ALLOWED QUEUE TIME FOR SELF-LIMITING OXIDE REGROWTH ON A COBALT CONTACT

1. The question and its premises

An etch has removed the oxide from the cobalt at the bottom of a contact hole. The wafer then waits for the metal fill, and oxide grows back during the wait. The process accepts an oxide thickness up to a limit Xₘ. How long may the wafer wait?

Let X be the oxide thickness and t the time since the end of the etch. The model is

dX/dt = u exp(−X/L), with X = 0 at t = 0.   (1)

Here u is the growth rate on the bare surface and L is a decay length. Both are positive and constant. Each time X grows by L, the rate falls by a factor e. "Self-limiting" refers to this fall in rate. The rate in (1) stays above zero at every finite thickness, so the limit Xₘ comes from the process and not from the growth law.

The worked case uses an assumed initial rate u = 0.0003 nm/s, which is 0.018 nm per minute, and an assumed decay length L = 0.25 nm. The thickness limit is set at Xₘ = 0.8 nm. The times that follow are therefore results of this model film, not properties of cobalt.

One ratio will recur:

q = Xₘ/L = 3.2.

2. An attempt that is wrong

The following attempt is wrong, and its answer must not be used as the queue time.

Line A. The surface is bare at the start, so the exponential in (1) equals 1 and the growth rate is u.

Line B. After a time t the thickness is therefore X = u t.

Line C. The limit is reached when u t = Xₘ, so the allowed queue time is

T₁ = Xₘ/u = 44.4 min.   (wrong)

The attempt concludes that the metal fill must start within 44.4 min of the etch.

3. The symptom

The first sign of trouble is a missing letter. The decay length L appears in the growth law but not in T₁. The attempt would give the same queue time for a film whose growth slows strongly and for one whose growth hardly slows.

The second sign is a contradiction that can be found without solving (1). At the thickness limit the growth law gives the rate

u exp(−q) = 0.0408 u,

whereas the attempt still uses the full rate u there.

To turn this into a time, divide the growth into two halves, from 0 to Xₘ/2 and from Xₘ/2 to Xₘ. The rate falls as the film thickens, so within each half it is highest at the start. Dividing the thickness of a half by its starting rate gives a lower bound on the time it takes:

first half: at least Xₘ/(2u) = 22.2 min,
second half: at least Xₘ exp(q/2)/(2u) = 110 min.

The second half alone takes longer than the attempt allows for the whole film. The value T₁ contradicts the growth law from which it was meant to follow.

4. The faulty line

Line A is correct at t = 0. Line C is correct algebra applied to line B. The fault is in line B, which takes a rate that holds at one instant and applies it to the whole wait.

Integrating (1) over time shows what line B should have said:

X(t) = u ∫₀ᵗ exp(−X(t′)/L) dt′.

For t′ > 0 the film has a positive thickness, so the integrand is less than 1. Hence X(t) < u t for every t > 0. Line B replaces the integrand by 1 and overstates the thickness. Since the overstated thickness reaches Xₘ too early, the queue time comes out too short.

5. The mended derivation

The rate depends on X, so X and t have to be separated before integrating. Multiply (1) by exp(X/L) dt:

exp(X/L) dX = u dt.

Integrate the left side from 0 to X and the right side from 0 to t:

L [exp(X/L) − 1] = u t.   (2)

Solve for the thickness:

X(t) = L ln(1 + u t/L).   (3)

Differentiation confirms the solution. From (3), dX/dt = u/(1 + u t/L). Also from (3), exp(−X/L) = 1/(1 + u t/L). The two sides of (1) agree, and X(0) = L ln 1 = 0.

The thickness rises steadily with time, so the condition X ≤ Xₘ holds up to the moment when X = Xₘ and fails afterwards. Setting X = Xₘ in (2) gives the allowed queue time:

T = (L/u) [exp(Xₘ/L) − 1].   (4)

In the worked case T = 327 min.

Equation (3) also shows where line B came from. For u t < L the logarithm can be expanded:

X = u t − (u t)²/(2L) + …

Line B is the first term. It describes the start of the growth, where u t is small compared with L. Line C then uses it at u t = Xₘ = qL, which in the worked case is 3.2 times L and lies outside that range.

How far does line B misjudge the time that the oxide needs to reach a given thickness? The plot shows this time from (2) and from line B against the thickness X, with u = 0.0003 nm/s and L = 0.25 nm held fixed. The two curves start out together and separate as the film thickens, until at the marked limit Xₘ = 0.8 nm the growth law gives 327 min and line B only 44.4 min.

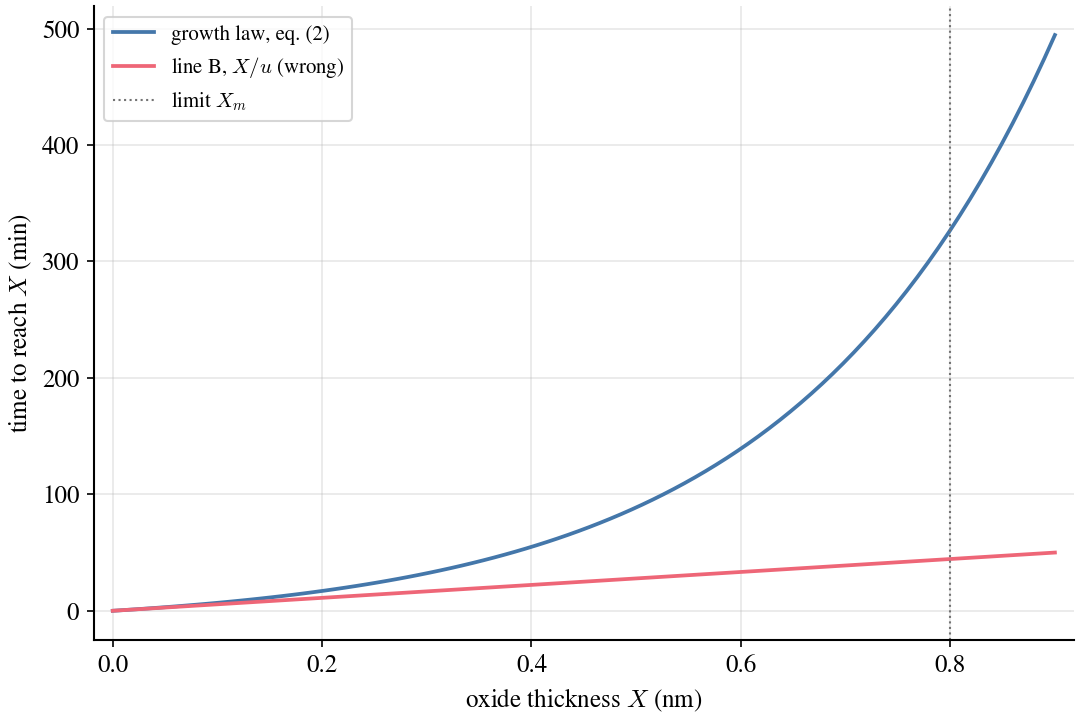

6. From the wrong answer to the right one by slices

The bound from two halves can be refined. Divide the thickness into n equal slices and charge each slice at its starting rate. Slice number k, counted from k = 0, starts at the thickness kXₘ/n and takes at least Xₘ exp(kq/n)/(n u). The sum is a geometric series:

Tₙ = [Xₘ/(n u)] [exp(q) − 1]/[exp(q/n) − 1].   (5)

With one slice this is T₁, the wrong answer. In the worked case:

n = 1: 44.4 min
n = 2: 132 min
n = 4: 213 min
n = 16: 295 min
n → ∞: 327 min

The last entry follows from (5). As n grows, q/n tends to zero and (q/n)/[exp(q/n) − 1] tends to 1. Since Xₘ = qL, the sum tends to (L/u)[exp(q) − 1], which is (4). The slip thus amounts to evaluating the integral of exp(X/L) with a single slice, at the end where the integrand is smallest.

7. The size of the error

Dividing (4) by T₁ gives

T/T₁ = [exp(q) − 1]/q.   (6)

The initial rate u has cancelled. The factor by which the attempt misses depends on the ratio of the thickness limit to the decay length and on nothing else in the model. For three values of q it is

q = 1: 1.72
q = 2: 3.19
q = 4: 13.4

For the cobalt contact of the worked case:

wrong queue time T₁: 44.4 min
correct queue time T: 327 min
difference T − T₁: 282 min
factor T/T₁: 7.35
T₁ as a share of T: 13.6 percent

The error can also be read as a thickness. At the time T₁ the attempt expects the full 0.8 nm of oxide. Equation (3) gives L ln(1 + q) = 0.359 nm, which is less than half the limit.

The sign of the error is fixed. For q > 0, exp(q) > 1 + q, so (6) exceeds 1 and T₁ is shorter than T. Suppose that a wafer is sent back to the etch when its wait exceeds the stated queue time. With T₁ as the stated time, wafers that waited between T₁ and T are sent back although their oxide is within the limit.

8. A variable in which the straight line is right

Define Y = exp(X/L). By (1),

dY/dt = (Y/L) dX/dt = u/L.   (7)

The thickness follows a logarithm, but Y follows a straight line. A linear extrapolation is therefore legitimate when it is made in Y. Two extensions follow from this.

Residual oxide. Let the etch leave a thickness X₀ below Xₘ, and let the residue obey the same growth law. Then Y starts at exp(X₀/L) instead of 1, and the allowed time becomes

T(X₀) = (L/u) [exp(Xₘ/L) − exp(X₀/L)].   (8)

For X₀ = 0.2 nm this is 310 min. The residue takes up 25 percent of the thickness limit but costs 5.2 percent of the queue time. The reason is that the first part of the film is the part that grows fastest.

A change of surroundings. Let u change with time while L stays the same. Integrating (7) from a bare surface to the limit gives

∫ u dt = L [exp(Xₘ/L) − 1].   (9)

The right side is a budget with the unit of length. In the worked case it amounts to 5.88 nm. It is larger than Xₘ because it counts the oxide that would have grown at the bare-surface rate.

Suppose the wafer first spends 7200 s, or 120 min, in a purged carrier with an assumed initial rate of 0.0001 nm/s, and then stands in the original surroundings. The carrier uses 0.72 nm of the budget. The remaining time is

(5.88 nm − 0.72 nm)/u = 287 min.

The slip would compare the same 0.72 nm with the thickness limit of 0.8 nm and leave 4.4 min. The true thickness on leaving the carrier is 0.339 nm, from (3) with the carrier's rate.

9. How uncertainty in the inputs reaches the queue time

Take the logarithm of (4) and differentiate. For small relative changes,

δT/T = −δu/u + g δXₘ/Xₘ − (g − 1) δL/L,   (10)

with g = q exp(q)/[exp(q) − 1] = q/[1 − exp(−q)].

For q > 0, 1 − exp(−q) is smaller than q, so g exceeds 1. A larger L therefore shortens the queue time at fixed u and Xₘ, because the growth slows less. In the worked case g = 3.34. A change of one percent in the thickness limit shifts the queue time by about g percent, whereas T₁ would suggest one percent.

For a larger change, use (4) directly. With an assumed uncertainty of 10 percent in L:

L lower by 10 percent: T = 425 min
L as assumed: T = 327 min
L higher by 10 percent: T = 265 min

If L is known within this range, and u and Xₘ are fixed, the last value keeps the oxide within the limit throughout the range, since T falls as L rises.

10. Finding u and L from two thickness readings

Let two samples start bare and follow (1) with the same u and L. One shows the thickness Xa after the time ta, the other the larger thickness Xb after the longer time tb. Write (2) for each and divide:

[exp(Xb/L) − 1]/[exp(Xa/L) − 1] = tb/ta.   (11)

This equation contains L as its one unknown. Its left side tends to Xb/Xa for large L and grows without bound as L tends to zero. In between it falls steadily as L rises. To see this, put s = 1/L. The logarithm of the left side has the derivative [G(Xb s) − G(Xa s)]/s, with G(z) = z/[1 − exp(−z)]. The derivative of G has the sign of 1 − (1 + z) exp(−z), which is positive for z > 0. The left side therefore rises with s. Hence (11) has one solution if tb/ta > Xb/Xa, that is, if the mean growth rate has dropped between the readings.

Take as made-up readings Xa = 0.3 nm after 1800 s and Xb = 0.55 nm after 7200 s. The solution of (11) is L = 0.211 nm. Equation (2) then gives

u = L [exp(Xa/L) − 1]/ta = 0.0222 nm per minute.

With the limit of 0.8 nm, (4) yields a queue time of 415 min. The slip in another form would extend the mean rate Xa/ta of the first reading to the limit and give Xₘ ta/Xa = 80 min.

11. Two problems with solutions

Problem 1. In the worked case of section 1, what share of the queue time has passed when the oxide reaches half its limit?

Solution. By (2) the time to Xₘ/2 is (L/u)[exp(q/2) − 1]. Divide by (4) and use exp(q) − 1 = [exp(q/2) − 1][exp(q/2) + 1]. The share is 1/[exp(q/2) + 1], or 16.8 percent. The linear rule would say one half.

Problem 2. Up to what thickness limit does the linear rule fall short of the correct queue time by no more than 10 percent?

Solution. The shortfall relative to T is 1 − q/[exp(q) − 1]. The ratio [exp(q) − 1]/q is the mean of exp(z) over 0 ≤ z ≤ q and rises with q, so the shortfall rises too. It reaches 10 percent at q = 0.207. For L = 0.25 nm this corresponds to Xₘ = 0.0518 nm. The limit of 0.8 nm in the worked case lies above this value, so the queue time has to be taken from (4).